# The Bohm speed from two electron energy shells

**Student:** For Maxwellian electrons the Bohm speed obeys $u_B^2=eT_e/M$, and the mean energy is $\langle E\rangle=3T_e/2$. For another distribution, why can't I set $T_e=2\langle E\rangle/3$ and be done?

**Lecturer:** Because the sheath responds to a different average, as a model with two electron energies will show. Energies and temperatures are in volts, and $e$ is the elementary charge. The sheath is planar, steady, collisionless and unmagnetised. The potential lies $\psi(z)$ below its value at the sheath edge, and $\psi$ grows monotonically towards the wall. At the edge, approached as $z\to-\infty$, both $\psi$ and $d\psi/dz$ vanish, and the electron and ion densities equal $n_s$.

Cold, singly charged positive ions of mass $M$ enter with speed $u$, that is, with energy $W=Mu^2/(2e)$. Conservation of their flux and energy gives

$$\frac{n_i}{n_s}=\left(1+\frac{\psi}{W}\right)^{-1/2}.$$

**Student:** You can't use the Boltzmann relation for the electrons, though.

**Lecturer:** We replace it. Let the electrons be isotropic at the edge, and let each one that enters the sheath return with its normal velocity reversed, so that wall losses are omitted. Define the energy probability function $f$ so that $\sqrt E\,f(E)\,dE$ is the fraction of edge electrons with kinetic energy in $dE$. Angle brackets denote averages with this weight. Since $f$ is proportional to the phase-space density, which is conserved along trajectories,

$$\frac{n_e}{n_s}=\int_0^\infty\sqrt E\,f(E+\psi)\,dE .$$

Now give all electrons one energy $E_1$, so that they occupy a spherical shell in velocity space. Then $f=\delta(E-E_1)/\sqrt{E_1}$, and

$$\frac{n_e}{n_s}=\sqrt{1-\frac{\psi}{E_1}}$$

for $\psi\le E_1$, with zero density beyond.

**Student:** The ions thin out because they speed up. The electrons slow down, so shouldn't they pile up?

**Lecturer:** Some of them turn back. A uniformly covered sphere has a flat distribution of the normal velocity $v_z$. The height of that distribution is conserved, while its width shrinks in proportion to $\sqrt{E_1-\psi}$.

## Two shells in closed form

**Student:** One shell has no shape to vary at fixed mean energy.

**Lecturer:** So take two, each holding half the electrons, at

$$E_\pm=\langle E\rangle(1\pm d),\qquad 0\le d<1 .$$

Poisson's equation reads $d^2\psi/dz^2=e(n_i-n_e)/\varepsilon_0$. Multiply by $d\psi/dz$ and integrate from the edge. For $\psi\le E_-$,

$$\left(\frac{d\psi}{dz}\right)^2=\frac{2en_s}{\varepsilon_0}\,S(\psi),$$

$$S=2W\left(\sqrt{1+\frac{\psi}{W}}-1\right)-\frac13\sum_\pm E_\pm\left[1-\left(1-\frac{\psi}{E_\pm}\right)^{3/2}\right].$$

The left side is a square, so $S$ cannot be negative. Expanding near the edge,

$$S=\frac{\psi^2}{4}\left(\langle E^{-1}\rangle-\frac1W\right)+\frac{\psi^3}{24}\left(\langle E^{-2}\rangle+\frac{3}{W^2}\right)+O(\psi^4).$$

If $W<1/\langle E^{-1}\rangle$, then $S$ starts negative and no sheath solution leaves the edge. For larger $W$ it starts positive, and at equality the cubic term keeps it positive. The threshold defines the Bohm energy $W_B$ and the Bohm speed:

$$W_B=\frac{1}{\langle E^{-1}\rangle},\qquad u_B^2=\frac{2e}{M\langle E^{-1}\rangle}.\tag{1}$$

For our shells $\langle E^{-1}\rangle=\tfrac12(1/E_-+1/E_+)$, so

$$u_B^2=\frac{2e\langle E\rangle}{M}\,(1-d^2).\tag{2}$$

**Student:** Then I can make $u_B$ as small as I like without changing the mean energy?

**Lecturer:** Yes, by letting $d$ approach 1. Positive space charge requires the electron density to fall faster than the ion density. A shell loses density at the initial relative rate $1/(2E_\pm)$ per volt, so a slow shell empties quickly and lets slower ions meet the condition.

## The continuous distribution

**Student:** I don't trust (1) for a continuum. However small $\psi$ is, some shells have $E<\psi$. They are already empty, and your expansion fails for them.

**Lecturer:** Then we bound their contribution. Let $g=\sqrt{1-\psi/E}$ for $E>\psi$ and $g=0$ otherwise, so that $n_e/n_s=\langle g\rangle$. In both ranges

$$0\le\frac{1-g}{\psi}\le\frac1E ,$$

and at each $E>0$ the quotient tends to $1/(2E)$ as $\psi\to0$. If $\langle E^{-1}\rangle$ is finite, the dominated convergence theorem gives

$$\frac{n_e}{n_s}=1-\frac{\psi}{2}\langle E^{-1}\rangle+o(\psi).$$

The quadratic term of $S$ keeps its form, and so does the threshold (1).

Now take $f\propto\exp(-cE^x)$ with $c>0$ and $x>0$. The substitution $t=cE^x$ turns each moment into gamma functions:

$$\langle E^k\rangle=c^{-k/x}\,\frac{\Gamma\!\left(\frac{2k+3}{2x}\right)}{\Gamma\!\left(\frac{3}{2x}\right)},\qquad k>-\frac32 .$$

The constant $c$ cancels in the product $\langle E\rangle\langle E^{-1}\rangle$. Writing that product as $1/R(x)$, we obtain

$$u_B^2=\frac{2e\langle E\rangle}{M}\,R(x),\qquad R(x)=\frac{\Gamma\!\left(\frac{3}{2x}\right)^2}{\Gamma\!\left(\frac{1}{2x}\right)\Gamma\!\left(\frac{5}{2x}\right)}.\tag{3}$$

For $x=1$ we have $R=(\pi/4)/(3\pi/4)=1/3$, which returns your Maxwellian result $u_B^2=eT_e/M$.

**Student:** Can the two shells reproduce (3) for every $x$? And could one shell do it?

**Lecturer:** The Cauchy–Schwarz inequality gives $\langle E\rangle\langle E^{-1}\rangle\ge1$, with equality just when all electrons share one energy. Hence $0<R(x)<1$, and one shell with the right mean energy gives too high a speed. Two shells with

$$d=\sqrt{1-R(x)}$$

make (2) and (3) identical. Two is therefore the smallest number of shells that carries both the mean energy and the Bohm speed.

**Student:** But you chose $d$ to match $\langle E^{-1}\rangle$. I would match the variance.

**Lecturer:** The shells have $\langle E^2\rangle/\langle E\rangle^2=1+d^2$, so your choice is

$$d_v^2=\frac{\Gamma\!\left(\frac{3}{2x}\right)\Gamma\!\left(\frac{7}{2x}\right)}{\Gamma\!\left(\frac{5}{2x}\right)^2}-1 .$$

At $x=1$ this gives $d_v^2=2/3$, which equals $1-R$, so there you succeed. The next example shows that the agreement does not extend to every $x$.

## Numbers for a nitrogen plasma

**Lecturer:** Take $\mathrm{N_2^+}$ ions with $M$ = 28 amu, and electrons with $x$ = 1.3 and $\langle E\rangle$ = 3.5 V. Then $R$ = 0.3876 and $d$ = 0.7825, which puts the shells at 0.761 V and 6.24 V. All rows below have the same mean energy.

| Electrons | $W_B$ (V) | $u_B$ (km/s) |
|---|---|---|
| Continuum, equation (3) | 1.357 | 3.058 |
| Two shells, $\langle E^{-1}\rangle$ matched | 1.357 | 3.058 |
| Two shells, variance matched | 1.677 | 3.400 |
| One shell | 3.500 | 4.911 |
| Maxwellian | 1.167 | 2.836 |

Matching the variance overestimates the speed by 11%. Your Maxwellian shortcut underestimates it by 7.3%.

The Bohm speed $u_B$ is plotted against the exponent $x$ at fixed $\langle E\rangle$ = 3.5 V and $M$ = 28 amu, for the continuum of equation (3), the two shells with matched variance, and your Maxwellian shortcut. All three agree at $x=1$. For larger $x$ the variance match lies above the continuum and the shortcut below it, and for smaller $x$ both errors change sign.

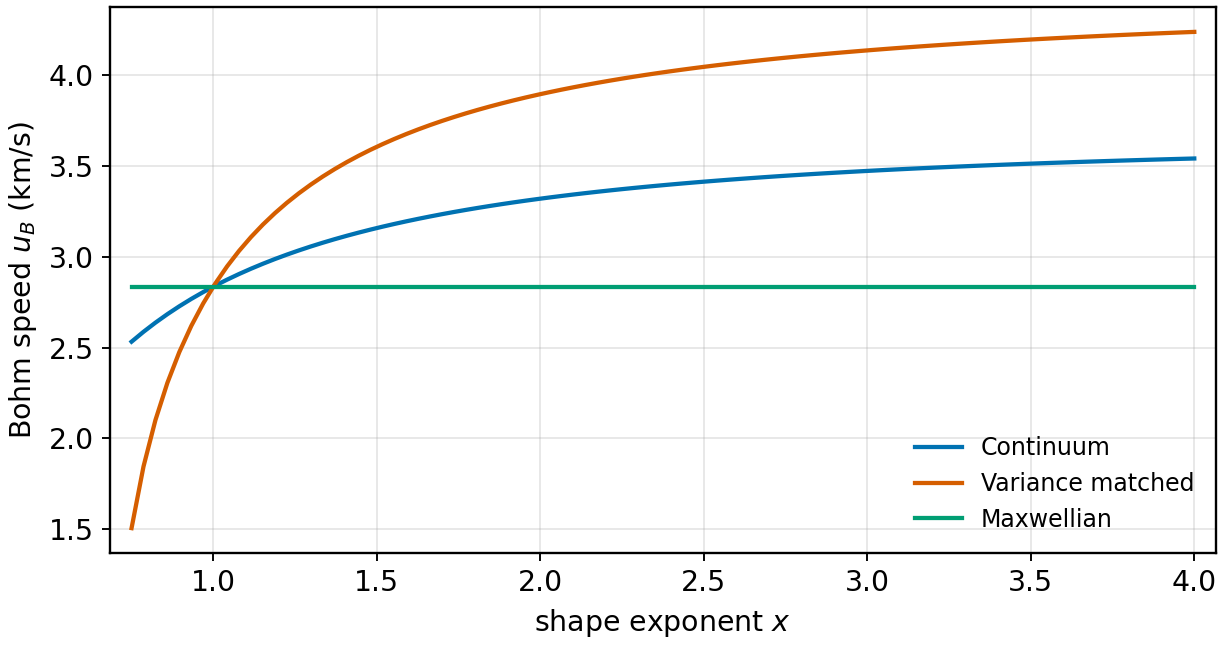

**Student:** The first two rows agree by construction. I want a check that uses neither the expansion nor the moment formula for the continuum.

**Lecturer:** Ask which ion energy makes $n_i=n_e$ at a finite drop $\psi$. The ion density formula gives

$$W_*=\frac{\psi}{(n_s/n_e)^2-1},\qquad u_*=\sqrt{\frac{2eW_*}{M}} .$$

If (1) is right, $u_*$ tends to $u_B$ as $\psi\to0$. For the continuum, fix $c$ from the mean energy and evaluate $n_e$, both by numerical integration. For the shells, use the two square roots.

| $\psi$ (V) | $u_*$, two shells (km/s) | $u_*$, continuum (km/s) |
|---|---|---|
| 0.5 | 2.258 | 2.737 |
| 0.05 | 2.992 | 3.025 |
| 0.001 | 3.057 | 3.057 |

**Student:** The columns differ at finite $\psi$, so the two sheaths have different electron density profiles. Yet both approach 3.058 km/s.

**Lecturer:** They share the initial slope of the electron density, and that slope sets the threshold. Under our premises of cold ions, a collisionless sheath and isotropic, reflected electrons, you may keep the form $u_B^2=eT/M$ if you use $T=2/\langle E^{-1}\rangle=2R(x)\langle E\rangle$. Here that is 2.71 V, whereas $2\langle E\rangle/3$ is 2.33 V.